Reflectivity loss from a tin oxide film on a collector mirror

Statement
A uniform, weakly reflecting film of thickness d multiplies the reflectivity R₀ of a mirror by

R/R₀ = exp(−B), B = 8πkd/(λ cos i).

Here λ is the vacuum wavelength, n + ik the complex refractive index of the film, and i the propagation angle from the normal in the film. For incidence from vacuum at angle θ, sin i = sin θ/n with sin θ < n. R₀ refers to the bare mirror at the same θ. The fractional loss is L = 1 − exp(−B), and the lost reflectivity is R₀ − R = R₀L.

Premises: the film is flat, reflection at its faces is neglected, the mirror keeps its amplitude coefficient r₀, and k is kept to first order.

Proof
With the time factor exp(−iωt), the wave in the film varies along the normal as exp(iκz), where

κ = (2π/λ) √((n + ik)² − sin² θ).

Since n² − sin² θ = n² cos² i, the root is n cos i + ik/cos i to first order in k. Hence Im κ = 2πk/(λ cos i).

The wave crosses the film, is reflected and crosses it again, so its amplitude is r₀ exp(2iκd). The squared modulus is R = R₀ exp(−4d Im κ), which is the statement. ∎

Question
A model SnO₂ film of 2 nm lies on a model Mo/Si mirror. Light of 13.5 nm arrives along the normal. The assumed values are n = 0.95, k = 0.05 and R₀ = 0.65. How does the loss respond to each of these changes, made one at a time?

(a) The film thickness doubles.
(b) The angle θ rises from zero to 30°.
(c) The film swells to twice its thickness with the same atoms per area; k is taken as proportional to the atoms per volume.
(d) The bare mirror has R₀ = 0.60 instead.

Answer by reasoning
(a) L rises, but by less than a factor of two: the added half of the film acts on light that the first half has already weakened. Two equal factors 1 − L give a new loss L(2 − L).

(b) L rises, because the path in the film grows by 1/cos i. As n < 1, i exceeds θ, which lengthens the path further. The loss 1 − exp(−xB) is zero at x = 0 and concave in x, so it grows by less than the path factor x = 1/cos i.

(c) L stays the same: k halves while d doubles, and at normal incidence B contains no other film property.

(d) L stays the same, since R₀ does not enter B. The lost reflectivity R₀L falls in proportion to R₀.

Answer by calculation
At the start B = 0.186, so L = 17.0 % and R falls from 0.65 to 0.540.

(a) B = 0.372 and L = 31.1 %, which is 1.83 times the initial loss.

(b) i = 31.8°, B = 0.219 and L = 19.7 %. The path grows by a factor of 1.18, the loss by a factor of 1.16.

(c) B = 0.186 and L = 17.0 %, as at the start.

(d) L = 17.0 % again, while R₀L falls from 0.110 to 0.102.

These values belong to the model with its assumed optical parameters.

The loss rises less than in proportion to the thickness when film is added, and stays level when the film only swells. The curves show L against d at normal incidence for λ = 13.5 nm, all starting from the film of 2 nm with k = 0.05. Added film keeps this k, whereas swelling lowers it as 1/d.

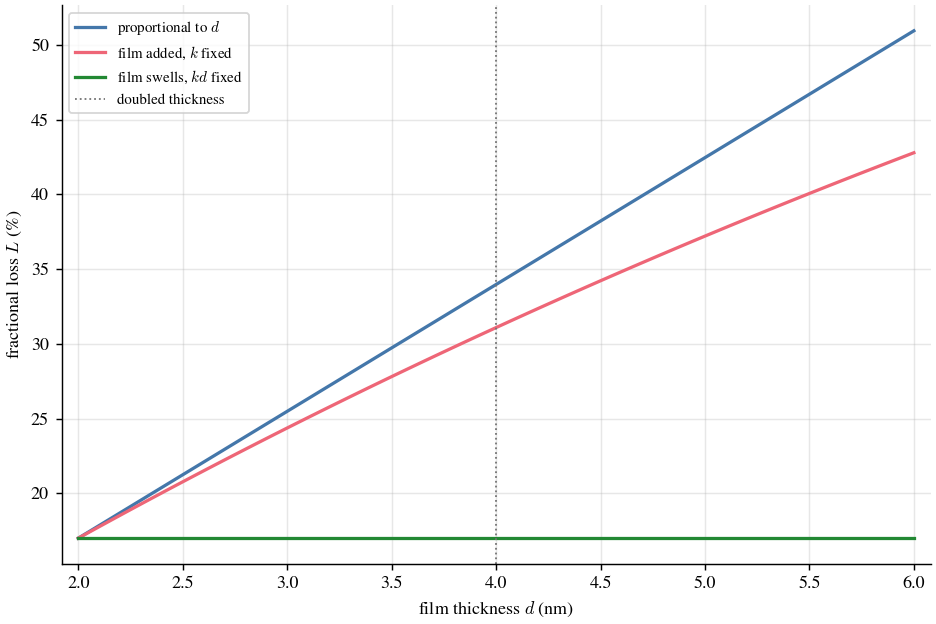

